Size-intensivity of coupled-cluster transition moments: linear response and equation of motion

For noninteracting fragments, coupled-cluster (CC) linear response (LR) assigns to an excitation of one fragment the energy and the transition strength that it has in the isolated fragment. A quantity with this property is called size-intensive, and the other fragments are called spectators. The equation-of-motion (EOM) method gives the same energy, but its left transition moment gains one additive term per spectator. This term vanishes if the cluster expansion is complete for the pair of excited fragment and spectator, or if the spectator's part of the transition operator is odd under an inversion that leaves the spectator's Hamiltonian, reference and cluster operator unchanged.

Definitions and premises

Set ħ = 1. The orbital basis is finite, and the orbitals are held fixed under perturbations. The reference determinant is |0⟩. The excitation operators τ_μ commute with one another and produce orthonormal states |μ⟩ = τ_μ|0⟩. All excitations up to a given rank are retained, with the same rank for a system and for its parts; rank 2 defines CCSD. The expansion is complete if no excitation is left out.

For a column v write τ(v) = Σ v_μ τ_μ, summed over the retained excitations. The cluster operator is T = τ(t), and a bar denotes the transformation H̄ = e^(−T) H e^T. With a row of multipliers λ, put ⟨Λ| = ⟨0| + Σ λ_μ⟨μ|. The ground state makes ℒ = ⟨Λ|H̄|0⟩ stationary:

⟨μ|H̄|0⟩ = 0,   λJ = −ε.   (1)

Its energy is E = ⟨0|H̄|0⟩. The Jacobian J, the row ε and the matrix F are

J_μν = ⟨μ|[H̄, τ_ν]|0⟩,   ε_ν = ⟨0|[H̄, τ_ν]|0⟩,   F_μν = ⟨Λ|[[H̄, τ_μ], τ_ν]|0⟩.   (2)

A Hermitian one-electron operator X defines a column ξ and a row η:

ξ_μ = ⟨μ|X̄|0⟩,   η_ν = ⟨Λ|[X̄, τ_ν]|0⟩.   (3)

J is taken to be diagonalisable with positive eigenvalues ω_f, so that J and J + ω_f are invertible. Its eigenvectors are biorthonormal:

J R_f = ω_f R_f,   L_f J = ω_f L_f,   L_f R_g = δ_fg.   (4)

The left transition moments of the two methods are

A_f^LR = ηR_f + M_f ξ,   where M_f (J + ω_f) = −R_fᵀF,   (5)

A_f^EOM = ⟨Λ|X̄ Ω_f|0⟩,   where Ω_f = r_f + τ(R_f) and r_f = −λR_f.   (6)

In both methods the right moment and the transition strength are

B_f = L_f ξ,   S_f = A_f B_f.   (7)

Fragments a, b, … are noninteracting when H = Σ H_a and X = Σ X_a, where each term acts on the orbitals of one fragment and conserves its number of electrons. The reference is the product of the fragment determinants. By these conservation laws, excitations that transfer charge between fragments decouple from the others and are dropped. Every remaining excitation operator is written as a product of fragment excitations, and operators of different fragments commute. The support of an excitation is the set of fragments on which it acts.

Result

Let f be an excitation of fragment a. Then ω_f, B_f and A_f^LR have the values of the isolated fragment, whereas

A_f^EOM = A_f^EOM(a alone) + Σ_(b≠a) D_b,

D_b = Σ_(μ on a) Σ_(ν on b) (λ_μν − λ_μ λ_ν) R_μ ξ_ν.   (8)

Here R_μ are the components of R_f, and λ_μν is the multiplier of the product τ_μτ_ν. It is set to zero if that product is not retained.

Problem 1. The response moment

Let u denote time, and let the parameters obey the time-dependent CC equations

i dt_μ/du = ∂ℒ/∂λ_μ,   −i dλ_μ/du = ∂ℒ/∂t_μ.

Add κX e^(−iωu) to H, and write the change of the expectation value ⟨Λ|X̄|0⟩, to first order in κ, as κχ(ω)e^(−iωu). Show that χ has a pole at ω_f with residue A_f^LR B_f.

Solution. Since τ_ν commutes with T, differentiating a barred operator with respect to t_ν gives its commutator with τ_ν. Hence J_μν = ∂²ℒ/∂λ_μ∂t_ν and F_μν = ∂²ℒ/∂t_μ∂t_ν, while ξ and η are the derivatives of ⟨Λ|X̄|0⟩ with respect to λ and t.

Write the changes of the parameters as κ δt e^(−iωu) and κ δλ e^(−iωu). To first order,

ω δt = J δt + ξ,   −ω δλ = δλ J + δtᵀF + η,   χ = η δt + δλ ξ.

The first equation is solved with (4), and the second by inversion:

δt = Σ_f R_f B_f/(ω − ω_f),   δλ = −(η + δtᵀF)(J + ω)⁻¹.

The matrix (J + ω)⁻¹ is regular at ω = ω_f. The pole of δλ therefore comes from δt, and its residue is −R_fᵀF(J + ω_f)⁻¹B_f = M_f B_f. The residue of χ is

(ηR_f + M_f ξ)B_f = A_f^LR B_f.

For a degenerate level the contributions of its states add. First-order perturbation theory with normalised eigenstates Ψ_0 and Ψ_f of H gives a pole at the excitation energy with residue |⟨Ψ_f|X|Ψ_0⟩|². This identifies ω_f as the excitation energy and S_f as the transition strength.

Problem 2. The Jacobian of noninteracting fragments

Show that the sum T = Σ T_a of the fragment cluster operators solves the amplitude equations, and take this solution as the ground state. Show that J is then block triangular and that ω_f is intensive. Find how R_f, L_f and λ are related to the vectors of the fragments.

Solution. With T = Σ T_a the transformed Hamiltonian is H̄ = Σ H̄_a. The state H̄_a|0⟩ consists of the reference and of excitations on a. Its projections on the retained excitations of a vanish by the equations of that fragment, and its projections on all other retained excitations vanish identically. The first equation of (1) is thus satisfied.

Now consider [H̄_a, τ_ν]. It is zero if a lies outside the support of ν. Otherwise write τ_ν = τ′τ″, with τ′ on a and τ″ on the rest of the support. The commutator is τ″[H̄_a, τ′]. Acting on |0⟩, it gives states whose support is that of ν, with or without a. Therefore

J_μν = 0 unless the support of μ is contained in the support of ν.   (9)

If the excitations are ordered by the size of their support, J is block upper triangular. For two fragments, with the blocks in the order a, b, ab, its rows are

( J_a   0     C_a  )
( 0     J_b   C_b  )
( 0     0     J_ab ).

J_a and J_b are the Jacobians of the isolated fragments. The blocks C need not vanish: the element between τ_μ on a and the product τ_μτ_ν equals ε_ν of fragment b.

Three consequences follow from (9).

(i) J maps a column confined to a into a column confined to a, and acts on it as J_a. The same holds for (J + ω_f)⁻¹. A right eigenvector of J_a, padded with zeros, is thus a right eigenvector of J with the same eigenvalue, and ω_f is intensive.

(ii) Choose the eigenvectors of J so that they include all these padded vectors, which span the columns of single-fragment support. The condition L_f R_g = δ_fg then fixes the single-fragment components of L_f. They equal the isolated left eigenvector on a and are zero on every spectator. L_f may have further components on supports of several fragments.

(iii) Column ν of λJ = −ε contains multipliers whose support lies within that of ν, with coefficients built from the fragments of that support. The equations therefore close on every subset of fragments. Their solution is unique, because the diagonal blocks of an invertible block triangular matrix are invertible. Hence λ_μ is the multiplier of the isolated fragment, and λ_μν is that of the isolated pair.

Problem 3. Intensivity of the response moments

Show that B_f and A_f^LR do not depend on the spectators.

Solution. Since X̄ = Σ X̄_a, the column ξ consists of the columns of the isolated fragments and has no component on a support of several fragments. By (ii), the product B_f = L_f ξ reduces to that of fragment a.

For the left moment, note that an operator acting on a alone turns |0⟩ into the reference and excitations on a. By (iii), its matrix element between ⟨Λ| and |0⟩ is that of the isolated fragment. It suffices to write both terms of (5) as such matrix elements.

The operator τ(R_f) acts on a and commutes with every spectator term of X̄. The first term is therefore

ηR_f = ⟨Λ|[X̄_a, τ(R_f)]|0⟩.

For the second term define y = −(J + ω_f)⁻¹ξ, so that

M_f ξ = R_fᵀF y = ⟨Λ|[[H̄, τ(R_f)], τ(y)]|0⟩.   (10)

By (i), y is a sum of single-fragment columns y_b, each determined by its own fragment and the number ω_f. The inner commutator equals [H̄_a, τ(R_f)] and acts on a, so it commutes with τ(y_b) for b ≠ a. What remains is

M_f ξ = ⟨Λ|[[H̄_a, τ(R_f)], τ(y_a)]|0⟩.

Both terms have their isolated values. Hence A_f^LR and S_f^LR are intensive at every truncation rank.

Problem 4. The EOM moment and its spectator term

The EOM method diagonalises H̄ in the space of |0⟩ and the retained |μ⟩. As in configuration interaction, it takes the matrix elements of X̄ between the eigenvectors as transition moments. Show that this gives the energies ω_f, the right moment in (7) and the left moment (6). Then prove (8).

Solution. Write H̄|ν⟩ = [H̄, τ_ν]|0⟩ + τ_ν H̄|0⟩. By (1), H̄|0⟩ is E|0⟩ plus excitations beyond the retained rank, and τ_ν cannot lower their rank. Within the chosen space, the matrix of H̄ − E therefore has the block rows

( 0   ε )
( 0   J ).

The ground state has the right vector (1, 0) and the left vector (1, λ). The excited state has the eigenvalue ω_f, the left vector (0, L_f) and the right vector (r_f, R_f). The first row requires ω_f r_f = εR_f = −λJR_f = −ω_f λR_f. Thus r_f = −λR_f, which is equivalent to

⟨Λ|Ω_f|0⟩ = 0.   (11)

The two matrix elements of X̄ between ground and excited state are L_f ξ and ⟨Λ|X̄ Ω_f|0⟩, as stated in (7) and (6).

Next use X̄ Ω_f = [X̄, τ(R_f)] + Ω_f X̄. The state X̄|0⟩ consists of a multiple of |0⟩, of τ(ξ)|0⟩, and of excitations beyond the retained rank. The first part drops out by (11). The last part drops out because ⟨Λ| contains no such excitations. Hence

A_f^EOM = ηR_f + ⟨Λ|Ω_f τ(ξ)|0⟩.   (12)

Comparison with (5) shows that EOM replaces the double commutator (10) by a plain product of operators, in which the spectator parts of τ(ξ) survive.

The part of τ(ξ) on a, together with ηR_f, gives the EOM moment of the isolated fragment. The part on a spectator b contributes

r_f Σ_ν λ_ν ξ_ν + Σ_μ Σ_ν λ_μν R_μ ξ_ν,

with μ on a and ν on b. Inserting r_f = −Σ_μ λ_μ R_μ gives D_b and proves (8). By (iii), D_b is a property of the pair ab. For N identical fragments with identical operators X_b, the D_b therefore have a common value D, and the left EOM moment changes by (N − 1)D.

Problem 5. When the spectator term vanishes

Prove the following statements.

(a) For a complete expansion, A_f^EOM = A_f^LR, and both methods give the strengths of full configuration interaction (FCI).

(b) If the expansion is complete for the pair ab, then D_b = 0.

(c) Let the orbitals of b have definite parity about a centre, let H_b, T_b and the reference of b be even, and let X_b be odd. Then D_b = 0 at every truncation rank.

Solution. (a) Put G = H̄ − E. For a complete expansion the eigenvalue equations of Problem 4 hold in the full space:

G|0⟩ = 0,   ⟨Λ|G = 0,   G Ω_f|0⟩ = ω_f Ω_f|0⟩.

Constants drop out of commutators, so H̄ and τ(R_f) in (10) may be replaced by G and Ω_f. Of the four terms of the double commutator, the two with G at an end vanish. This leaves

M_f ξ = −⟨Λ|Ω_f G τ(y)|0⟩ − ⟨Λ|τ(y) G Ω_f|0⟩.

In the first term, G τ(y)|0⟩ = (εy)|0⟩ + τ(Jy)|0⟩, and the multiple of |0⟩ drops out by (11). The second term equals −ω_f⟨Λ|Ω_f τ(y)|0⟩. Since (J + ω_f)y = −ξ,

M_f ξ = −⟨Λ|Ω_f τ((J + ω_f)y)|0⟩ = ⟨Λ|Ω_f τ(ξ)|0⟩.

Thus (5) and (12) agree. Moreover, H̄ and X̄ arise from H and X by the same similarity transformation of the full space. It leaves the eigenvalues and the strength summed over each level unchanged, so these are the FCI values.

(b) The expansion is then complete for each of the two fragments, and their states ⟨Λ| are left eigenvectors of H̄_a and H̄_b. The product of these states is a left ground-state eigenvector of H̄_a + H̄_b with reference coefficient 1, so its coefficients solve λJ = −ε for the pair. By uniqueness λ_μν = λ_μ λ_ν, and every term of D_b is zero.

(c) Inversion of b alone is a symmetry of H̄. Hence J does not connect excitations of opposite parity on b, and ε vanishes on the odd ones. It follows that λ_ν = λ_μν = 0 for odd ν. Because X̄_b is odd, ξ_ν = 0 for even ν. Every term of D_b thus contains a vanishing factor.

Problem 6. A model of one Be atom

Freeze the 1s² core and place two valence electrons in one 2s and three real 2p orbitals, with 2s² as reference. This space holds two ¹S states, |0⟩ and

τ|0⟩ = (|2p_x²⟩ + |2p_y²⟩ + |2p_z²⟩)/√3,

where τ is a double excitation with τ² = 0. The second state lies higher in diagonal energy by Δ. The exchange integral g couples 2s² to each of the three 2p² determinants, so the two states are coupled by K = √3 g.

Let X be the monopole operator, the sum of the squared distances of the valence electrons from the nucleus, minus its reference value. As a one-electron operator it does not connect |0⟩ with a double excitation. In the basis |0⟩, τ|0⟩,

H has the rows (0, K) and (K, Δ),
X has the rows (0, 0) and (0, q).

Take the assumed parameters Δ = 8 eV, g = 1.5 eV and q = 1.5 Å²; all numbers below belong to this model. The other valence states have different symmetries, and their energies are taken to be consistent with the premises of (4). Find the CCSD excitation energy and transition strength of the upper ¹S state.

Solution. By symmetry the cluster operator is T = tτ, and e^T = 1 + tτ. Multiplying out,

H̄ has the rows (Kt, K) and (K + Δt − Kt², Δ − Kt),
X̄ has the rows (0, 0) and (qt, q).

The amplitude equation is K + Δt − Kt² = 0, and the Jacobian is the number J = Δ − 2Kt. Define θ by tan 2θ = K/(Δ/2) with 0 < θ < π/4. The root with positive J gives

t = −tan θ,   ω_f = √(Δ² + 4K²),   λ = −K/ω_f = −sin θ cos θ,

so that λt = sin²θ. Choose R_f = L_f = 1. Equations (2), (3) and (5) give

ξ = qt,   η = λq,   F = −2Kλ,   M_f = −F/(2ω_f) = −λ².

The moments and the strength S of the single atom are therefore

A_f^LR = λq(1 − λt),   B_f = qt,   S = q² sin²θ cos²θ = (qK/ω_f)².   (13)

With r_f = −λ, equation (6) gives A_f^EOM = λ(q − λqt), the same value. This agrees with Problem 5(a), since CCSD is complete for two electrons. Direct diagonalisation of H gives the eigenvectors (cos θ, −sin θ) and (sin θ, cos θ). The element of X between them is −q sin θ cos θ, whose square is again S.

The numbers are t = −0.296, λ = −0.272, ω_f = 9.54 eV and S = 0.167 Å⁴.

Problem 7. A chain of separated Be atoms

Place N of these model atoms on a line, and treat them as noninteracting fragments. Let X be the sum of their monopole operators, each referred to its own nucleus.

(a) Find the LR and EOM strengths, in CCSD, for exciting one atom to its upper ¹S state.

(b) Find the chain length from which the EOM strength is negative.

(c) Find the EOM strength when all excitations up to rank 4 are retained.

(d) Compare the two methods in CCSD for the dipole transition from the ground state to 2s2p ¹P. Take for X_a the sum of the z coordinates of the valence electrons, measured from nucleus a, with the assumed element d = ⟨2s|z|2p_z⟩ = 0.8 Å.

Solution. (a) By Problems 2 and 3, the excitation energy is 9.54 eV and S^LR = S = 0.167 Å⁴ for every N.

In (8), R_f lies along τ_a, and the part of ξ on a spectator lies along τ_b. The product τ_aτ_b is a quadruple excitation, which CCSD omits. Hence λ_μν = 0 and

D = −λ²qt = 0.0330 Å².

The moment of the isolated atom is λq(1 − λt) = −0.376 Å². Adding the N − 1 spectator terms gives

A_f^EOM = λq(1 − Nλt) = λq(1 − N sin²θ).

The right moment remains qt. Since λt/(1 − λt) = tan²θ = t²,

S^EOM = S [1 − (N − 1)t²].   (14)

Each spectator lowers the EOM strength by 8.78 percent of the atomic value:

N      S^EOM in Å⁴      S^EOM/S^LR
1      0.167      1
2      0.152      0.912
5      0.108      0.649
10     0.0351      0.210
20     −0.111      −0.668

The N atomic excitations are degenerate. Their total strength is NS in LR. This is also the FCI value, because the eigenstates of the chain are products of atomic eigenstates. In EOM the total is NS[1 − (N − 1)t²], which contains a term quadratic in N. Both totals depend on the eigenvectors through Σ_f R_f L_f, which is unchanged by a biorthonormal change of basis among the N states. Delocalised combinations therefore give the same discrepancy.

(b) The strength (14) is negative when N > 1/sin²θ = 12.4, that is, from N = 13 onward. For such chains it cannot be the squared modulus of a matrix element.

The EOM strength falls along a straight line and passes through zero at N = 12.4, while the LR strength keeps the FCI value S = 0.167 Å⁴. The figure shows both CCSD strengths for exciting one atom, with N drawn as a continuous variable and with Δ = 8 eV, g = 1.5 eV and q = 1.5 Å² held fixed. They agree only at N = 1, where there is no spectator.

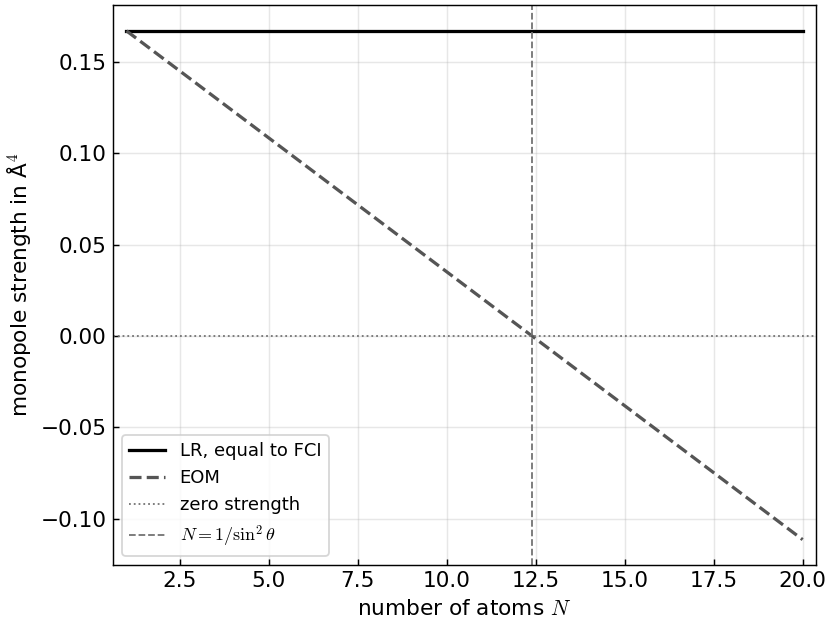

(c) A pair of atoms has four valence electrons, so rank 4 is complete for every pair. By Problem 5(b), λ_μν = λ² and D = 0. The EOM strength is then S for every N, although the expansion is incomplete for the whole chain when N ≥ 3.

(d) The dipole operator of each spectator is odd about its nucleus, while its Hamiltonian, reference and cluster operator are even. By Problem 5(c), D = 0. By Problem 5(a), both methods then give the FCI strength of the single atom.

The z component of the ¹P state has the spatial function [2s(1)2p_z(2) + 2p_z(1)2s(2)]/√2. Its matrix element of X is √2 d with 2s², and also √2 d with 2p_z², which enters τ|0⟩ with the coefficient 1/√3. With the ground state (cos θ, −sin θ), the strength is

S_dip = 2d²(cos θ − sin θ/√3)² = 0.809 Å².

In CCSD the model chain thus has the dipole strength S_dip per atom in both methods and for every N. Its monopole strength per atom is S in linear response and S[1 − (N − 1)t²] in EOM.